Ward identity and collective charge modes in dual boson theory

1. Premises and conventions

Set ħ = k_B = 1 and take the lattice constant as the unit of length. The lattice is square or simple cubic with N sites, and ⟨…⟩_k = (1/N) ∑_k (…). The Hamiltonian is

H = ∑_kσ ε_k c†_kσ c_kσ + U ∑_i n_i↑ n_i↓ + ½ ∑_ij V_ij (n_i − n̄)(n_j − n̄),

where n̄ is the mean density. The band ε_k is smooth, even in k and has the symmetry of the lattice. The interaction V_ij, with Fourier transform V_q, may contain an on-site part. The state is paramagnetic and translationally invariant, at temperature T.

Fermionic Matsubara frequencies are written ν and bosonic ones Ω. Real frequencies follow from iΩ → ω + i0. Green's functions are −⟨T_τ c c†⟩. The density response X is defined so that an external potential energy φ changes the density by −Xφ.

P1. Impurity model. The reference system is one site with the quadratic kernel iν + μ − Δ(ν), the interaction U n↑n↓ and a retarded density–density interaction Λ(Ω). The hybridisation Δ and the frequency-dependent part of Λ come from baths of fermions and bosons, and Λ is bounded at large frequency. No condition that fixes Λ is needed. The impurity has the Green's function g(ν) and the self-energy Σ(ν).

P2. Local self-energy. The lattice Green's function and the condition that fixes Δ are

G_k(ν) = 1/[iν + μ − ε_k − Σ(ν)],   ⟨G_k(ν)⟩_k = g(ν).   (1)

The occupation per spin is n_k = T ∑_ν G_k(ν) exp(iν0⁺). At fixed q and Ω, abbreviate G = G_k(ν) and G′ = G_k+q(ν + Ω).

P3. Local vertex. At fixed Ω, functions of ν are treated as column vectors, and w is the column with all entries 1. A small spin-independent change of the impurity's quadratic kernel that transfers the frequency Ω changes g and Σ by amounts related by

δΣ = Γ δg.   (2)

This defines the irreducible charge vertex Γ, a matrix in ν and ν′ that includes the spin sum and the factor T of the frequency sum. The impurity is invariant under time reversal, so Γ is symmetric.

P4. Dual boson ladder. Define the diagonal matrices b and B, the impurity and lattice bubbles, by

b_ν = −g(ν) g(ν + Ω),   B_ν = −⟨G G′⟩_k.

By (1), the bubble of the dual propagators G − g is B̃ = B − b. The full impurity vertex is F = (1 + Γb)⁻¹Γ. A potential φ on the impurity gives δg = −b(φw + Γδg) and a density change 2T wᵀδg, where the factor 2 counts spin. The impurity response is therefore

χ_imp = 2T wᵀ(1 + bΓ)⁻¹ b w.   (3)

The ladder approximation adds the ladder of dual bubbles, closed at each end by the three-leg vertex (1 − Fb)w:

χ_L = χ_imp + 2T wᵀ(1 − bF) B̃ (1 + FB̃)⁻¹ (1 − Fb) w.   (4)

The polarisation Π and the response X are then given by

1/Π = 1/χ_L − Λ,   1/X = 1/Π + V_q.   (5)

Extended dynamical mean-field theory (EDMFT) is the scheme in which the second term of (4) is dropped.

P5. Regularity. For Ω ≠ 0 the inverse matrices used below exist and are smooth in q near q = 0. The frequency sums may be expanded in q, and the expansion may be continued term by term to real frequency.

2. The dual ladder as a Bethe–Salpeter ladder

The definition of F gives three identities:

1 − Fb = (1 + Γb)⁻¹,   1 − bF = (1 + bΓ)⁻¹,   1 + ΓB = (1 + Γb)(1 + FB̃).

With them the matrix between wᵀ and w in (4) becomes (1 + bΓ)⁻¹ B̃ (1 + ΓB)⁻¹. Insert B̃ = (1 + bΓ)B − b(1 + ΓB). The matrix splits into B(1 + ΓB)⁻¹ − (1 + bΓ)⁻¹b, and the second part cancels χ_imp by (3). Hence

χ_L = 2T wᵀLw,   L = B(1 + ΓB)⁻¹ = (1 + BΓ)⁻¹B.   (6)

The dual ladder thus equals the ladder of lattice bubbles joined by the local irreducible vertex.

3. Ward identity of the impurity

Multiply the quadratic kernel of the impurity, a function of the imaginary times τ and τ′, by exp[iθ(τ) − iθ(τ′)], with θ periodic and independent of spin. The substitution c → exp(iθ)c, c* → exp(−iθ)c* in the functional integral removes this factor. It has unit Jacobian and leaves the densities unchanged, and with them the U and Λ terms.

Consequently g(τ, τ′) acquires the same factor as the kernel. So does Σ(τ, τ′), which is the kernel minus the inverse of g. To first order,

δg(τ, τ′) = i[θ(τ) − θ(τ′)] g(τ − τ′),

and likewise for Σ. Choose θ = θ₀ exp(−iΩτ) and take the coefficient of exp[−i(ν + Ω)τ + iντ′]. This gives δg = iθ₀u and δΣ = iθ₀y, where

u_ν = g(ν) − g(ν + Ω),   y_ν = Σ(ν) − Σ(ν + Ω).

These changes obey (2), so

y = Γu.   (7)

This is the local Ward identity. It holds for any Δ and Λ allowed by P1.

4. Ward identity of the lattice

Write ξ_k = ε_k+q − ε_k. Because the self-energy is local, (1) gives

1/G′ − 1/G = iΩ − ξ_k + y_ν.   (8)

Multiplication by GG′ turns this into

G − G′ = GG′ (iΩ − ξ_k + y_ν).   (9)

Define two more columns,

j_ν = −⟨ξ_k GG′⟩_k,   h_ν = −⟨ξ_k² GG′⟩_k.

Average (9) over k. By the self-consistency condition in (1) the left side becomes u, so u = −B(iΩw + y) + j. Replacing y by Γu from (7) gives

(1 + BΓ)u = −iΩ Bw + j.   (10)

Now let a source couple to the electrons with a form factor a_k. In the ladder it changes G by GG′λ, with the dressed vertex λ = a_k + Γδg. Averaging over k gives δg = ⟨a_k GG′⟩_k − BΓδg, so that

λ[a] = a_k + Γ(1 + BΓ)⁻¹⟨a_k GG′⟩_k.

The choice a_k = 1 is the density vertex. The choice a_k = ξ_k is the vertex of the lattice divergence of the current. For the combination a_k = iΩ − ξ_k, the average ⟨a_k GG′⟩_k is the right side of (10). Therefore λ = iΩ − ξ_k + Γu, and (7) and (8) give

iΩ λ[1] − λ[ξ] = 1/G_k+q(ν + Ω) − 1/G_k(ν).   (11)

This is the lattice Ward identity, the continuity equation for the vertices. The local self-energy and the local vertex satisfy it at each q.

5. Consequence for the ladder response

Step (a). Multiply (10) by (1 + BΓ)⁻¹ and use (6):

iΩ Lw = −u + (1 + BΓ)⁻¹j.   (12)

The sum wᵀu telescopes. For Ω = 2πTm, a finite window of frequencies leaves |m| terms at each end, and these vanish as the window grows because g decays as 1/ν. Thus wᵀu = 0. Since Γ is symmetric and B is diagonal, we may transpose the remaining term:

iΩ χ_L = 2T wᵀ(1 + BΓ)⁻¹j = 2T jᵀ(1 + ΓB)⁻¹w.

Step (b). Apply the identity at the other end of the ladder. We have (1 + ΓB)⁻¹w = w − ΓLw. With (12), (7) and the lattice ladder vertex Φ = Γ(1 + BΓ)⁻¹, this becomes

iΩ (1 + ΓB)⁻¹w = iΩw + y − Φj.

Multiplying the result of step (a) by iΩ therefore gives

−Ω² χ_L = 2T [jᵀ(iΩw + y) − jᵀΦj].   (13)

Step (c). Multiply (9) by ξ_k and average over k:

(iΩ + y_ν) j_ν = h_ν − ⟨ξ_k (G − G′)⟩_k.

The frequency sum of the last term follows from T ∑_ν (G − G′) = n_k − n_k+q. After a shift of k in the term with n_k+q,

f_q ≡ 2⟨ξ_k (n_k − n_k+q)⟩_k = 2⟨(ε_k+q + ε_k−q − 2ε_k) n_k⟩_k.   (14)

Substitution in (13) yields, for each q and each Ω ≠ 0,

Ω² χ_L = f_q − 2T ∑_ν h_ν + 2T jᵀΦj.   (15)

At q = 0 we have ξ_k = 0, so all three terms vanish. The ladder response to a uniform time-dependent potential is zero, which expresses the conservation of total charge.

6. The limit of small q at finite frequency

Let q point along x and write v_k = ∂ε_k/∂k_x, so that ξ_k = q v_k + O(q²). The substitution k → −k shows that each term of (15) is even in q.

The first term is f_q = q²D + O(q⁴), with

D = (1/N) ∑_kσ (∂²ε_k/∂k_x²) n_k.   (16)

The second term is −q²P + O(q⁴), with the current bubble

P(iΩ) = −2T ∑_ν ⟨v_k² G_k(ν) G_k(ν + Ω)⟩_k.   (17)

In the third term, the part of j linear in q is −q⟨v_k G_k(ν) G_k(ν + Ω)⟩_k. It vanishes because v_k is odd and G_k is even in k. Hence j = O(q²), and by P5 the third term is O(q⁴).

It follows that χ_L is of order q². By (5), Π = χ_L/(1 − Λχ_L) differs from χ_L at order q⁴. The result is

Π(q, iΩ) = q² K(iΩ)/Ω² + O(q⁴),   K = D − P,

or, at real frequency,

Π(q, ω) = −q² K(ω)/ω² + O(q⁴).   (18)

To compare K with D, insert in (17) the spectral representation G_k(ν) = ∫ dζ A_k(ζ)/(iν − ζ), with A_k ≥ 0. For two poles ζ and ζ′, the frequency sum with the prefactor −T gives [n_F(ζ) − n_F(ζ′)]/(ζ′ − ζ − iΩ), where n_F is the Fermi function. Combining the terms with ζ′ − ζ = E and ζ′ − ζ = −E gives

P(iΩ) = ∫₀^∞ dE ρ(E) 2E/(E² + Ω²),   (19)

ρ(E) = 2⟨v_k² ∫ dζ A_k(ζ) A_k(ζ + E) [n_F(ζ) − n_F(ζ + E)]⟩_k ≥ 0.

Suppose that the moment M = ∫₀^∞ 2Eρ(E) dE is finite. Three consequences follow.

(i) If Σ is independent of frequency, each A_k is a single delta function. Then ρ = 0 for E > 0, and K = D at each nonzero frequency.

(ii) In general 0 ≤ P(iΩ) ≤ M/Ω². Hence K(iΩ) ≤ D, and K tends to D as Ω → ∞.

(iii) If ρ vanishes above an energy E_m, then for real ω > E_m

0 ≤ K(ω) − D ≤ M/(ω² − E_m²),   (20)

and K decreases or stays constant as ω grows.

The form Π = −q²D/ω² therefore holds at order q² for a static self-energy, and as the high-frequency limit for a dynamical one.

7. Dispersion of the collective mode

A collective mode is a pole of X. By (5) it satisfies 1 + V_q Π(q, ω) = 0. Where the first term of (18) dominates, this reads

ω² = q² V_q K(ω),   (21)

which reduces to ω² = q² V_q D when K = D. Below, e is the elementary charge, ε₀ the vacuum permittivity and κ the relative permittivity of the background.

Coulomb interaction in three dimensions. Here V_q = W/q² with W = e²/(κε₀). The factor q² cancels, and (21) becomes ω_p² = W K(ω_p). Under the premise of (iii), let WD > E_m². The function ω² − WK(ω) increases for ω > E_m. It is not positive at ω² = WD and is positive at large ω. It therefore has one root in this range, and (20) gives

WD ≤ ω_p² ≤ WD + WM/(WD − E_m²).

The plasmon has a gap at q = 0. For a static self-energy ω_p² = WD.

Modes whose frequency vanishes with q need two further premises. First, at T → 0 the function K(ω) tends to a positive constant D* as ω → 0. By (ii), D* ≤ D, and by (i), D* = D for a static self-energy. Second, the first term of (18) dominates along the mode.

Coulomb interaction in two dimensions. Here V_q = e²/(2κε₀q), and (21) gives

ω_p = [e² D* q/(2κε₀)]^(1/2),

which is proportional to √q.

Short-range interaction. This means that V_q tends to a finite value V₀ > 0 as q → 0. Then (21) gives zero sound,

ω = s q,   s² = V₀ D*.   (22)

The ratio ω/q now stays finite as q → 0. Section 9 turns the second premise into a condition on V₀ for a specific model.

8. Violation by a local polarisation

In EDMFT, (5) gives Π_loc = χ_imp/(1 − Λχ_imp), which is independent of q. The Lehmann representation of the impurity response is

χ_imp(iΩ) = ∫₀^∞ dE ρ_n(E) 2E/(E² + Ω²),   ρ_n ≥ 0.   (23)

The hybridisation does not commute with the impurity density, so ρ_n is not identically zero. Thus Π_loc ≠ 0 at q = 0 and Ω ≠ 0. This contradicts the vanishing response that the Ward identity requires by (15). In the dual boson ladder, the second term of (4) cancels χ_imp at q = 0.

The mode equation of EDMFT is 1 + (V_q − Λ)χ_imp = 0. Let ρ_n have bounded support, with moment M_n = ∫₀^∞ 2Eρ_n(E) dE. Then χ_imp → −M_n/ω² at large ω, and ω² → M_n V_q as V_q → ∞. For the Coulomb interaction this frequency diverges at small q, as 1/q in three dimensions and as 1/√q in two.

For a short-range interaction, with Π_loc continuous at ω = 0, a mode with ω → 0 as q → 0 would require 1 + V₀Π_loc(0) = 0. That is a divergence of the static response X. A state with finite static response therefore has no zero sound in EDMFT.

9. Numerical illustration: zero sound in a gated channel

Take a model two-dimensional channel with ε_k = −2t(cos k_x + cos k_y), at half filling and T → 0. It lies in a uniform dielectric at a distance d from a planar metal gate. In electrostatics each electron has an opposite image charge at the distance 2d, so at long wavelengths

V_q = e² [1 − exp(−2qd)]/(2κε₀q).

This interaction is short-ranged in the sense of Section 7. With the lattice constant a restored, its limit is V₀ = e²d/(κε₀a²).

The assumed parameters of the model are t = 0.5 eV, a = 0.4 nm, d = 2 nm and κ = 10. We also assume U = Λ = 0, so that the whole interaction is carried by V_q. Then Σ = 0, Γ = 0 and K = D, and (5) and (6) give

Π(q, ω) = 2⟨(n_k − n_k+q)/(ξ_k − ω)⟩_k.

The occupied states fill the square |k_x| + |k_y| < π. The average of n_k over k_y is therefore 1 − |k_x|/π, and (16) gives

D = (4t/π) ∫₀^π dk_x (1 − k_x/π) cos k_x = 8t/π².

For q along x with 0 < q < π, put k_x = p − q/2, so that ξ = 4t sin(q/2) sin p. The k_y average of n_k − n_k+q is odd in p, symmetric about p = π/2, and equal to min(2p, q)/π for 0 < p < π/2. Combining the four quarters of the zone gives

Π(q, ω) = −(4/π²) ∫₀^(π/2) dp min(2p, q) ξ/(ω² − ξ²).   (24)

This is real above the edge 4t sin(q/2) of the particle–hole continuum. Let q → 0 at fixed s = ω/q > 2t, and use cos p as the integration variable:

Π = −(8t/π²) ∫₀^(π/2) dp sin p/(s² − 4t² sin²p) = −(4/π²) arcsin(2t/s)/√(s² − 4t²).   (25)

As s rises from 2t to infinity, −Π falls monotonically from infinity to zero. For each V₀ > 0 the equation 1 + V₀Π = 0 thus has one root with s > 2t, an undamped zero-sound mode.

Expanding (25) in t/s gives Π = −(D/s²)[1 + 8t²/(3s²) + …]. The mode equation then yields

s² = V₀D + 8t²/3 + O(t⁴/(V₀D)).   (26)

The first term is (22). In this model the second premise of Section 7 is therefore V₀D ≫ t².

The parameters give D = 0.405 eV, V₀ = 22.6 eV and V₀D/t² = 36.7. Velocities in physical units follow on multiplying s by a/ħ:

Continuum edge, s = 2t: 6.077 × 10⁵ m/s.
Leading result (22): 1.840 × 10⁶ m/s.
With the second term of (26): 1.906 × 10⁶ m/s.
Root obtained from (25): 1.907 × 10⁶ m/s.

For q along x, the zero-sound velocity of the model lies 3.6 percent above the value from (22). At finite q, the root of 1 + V_qΠ = 0 with (24) compares with (21) as follows:

qa = 0.001: ħω = 3.13 meV from (24), 3.02 meV from (21).
qa = 0.01: ħω = 30.7 meV from (24), 29.5 meV from (21).
qa = 0.1: ħω = 254 meV from (24), 241 meV from (21).

The mode rises linearly from zero and stays above the particle–hole continuum over the whole range of the figure, which shows its energy for q along x with t = 0.5 eV, a = 0.4 nm, d = 2 nm and κ = 10. As qd grows, V_q falls below V₀ and the dispersion bends below the straight line (22). The leading result (21) follows this bend but lies somewhat below the root obtained with (24).

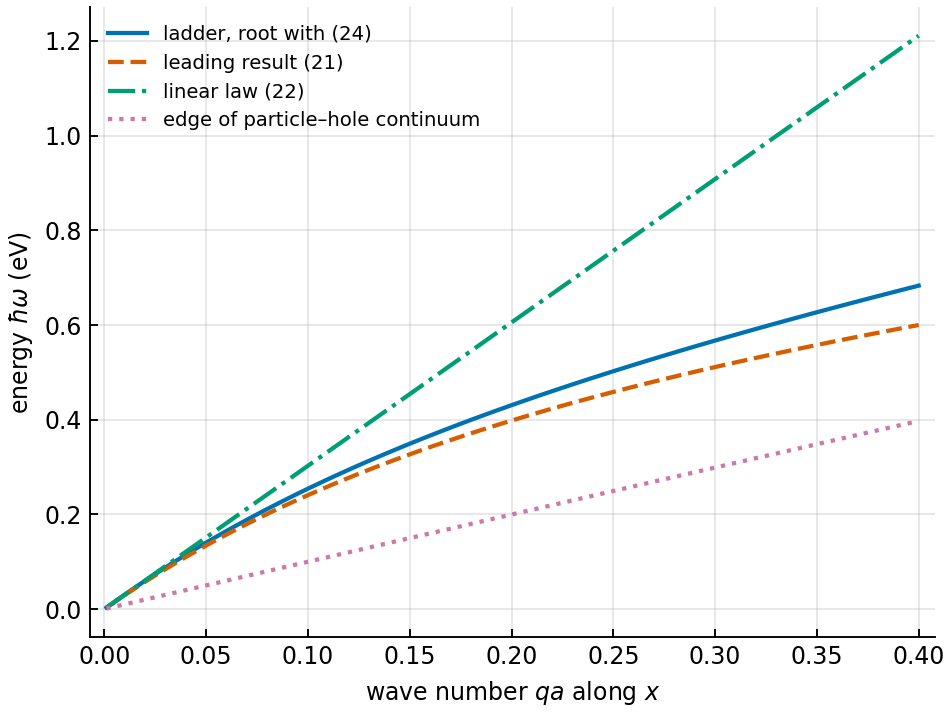

Finally, keep the same impurity and use the local polarisation Π_loc = χ_imp. By (1), the average of B over all q is b, so χ_imp is the q average of the lattice bubble. Its spectrum ends at the bandwidth 8t. Its moment is the q average of (14):

M_n = −4⟨ε_k n_k⟩_k = 4D,

where we used −ε_k = ∂²ε_k/∂k_x² + ∂²ε_k/∂k_y². For ω > 8t, (23) places −χ_imp between M_n/ω² and M_n/[ω² − (8t)²]. The parameters satisfy 4V₀D > (8t)², so at q → 0 there is a root with

4V₀D ≤ ω² ≤ 4V₀D + (8t)².

The local polarisation puts the mode of this model between 6.06 eV and 7.26 eV at q → 0. The ladder, which obeys the Ward identity (11), gives a gapless mode whose velocity for q along x is 1.91 × 10⁶ m/s.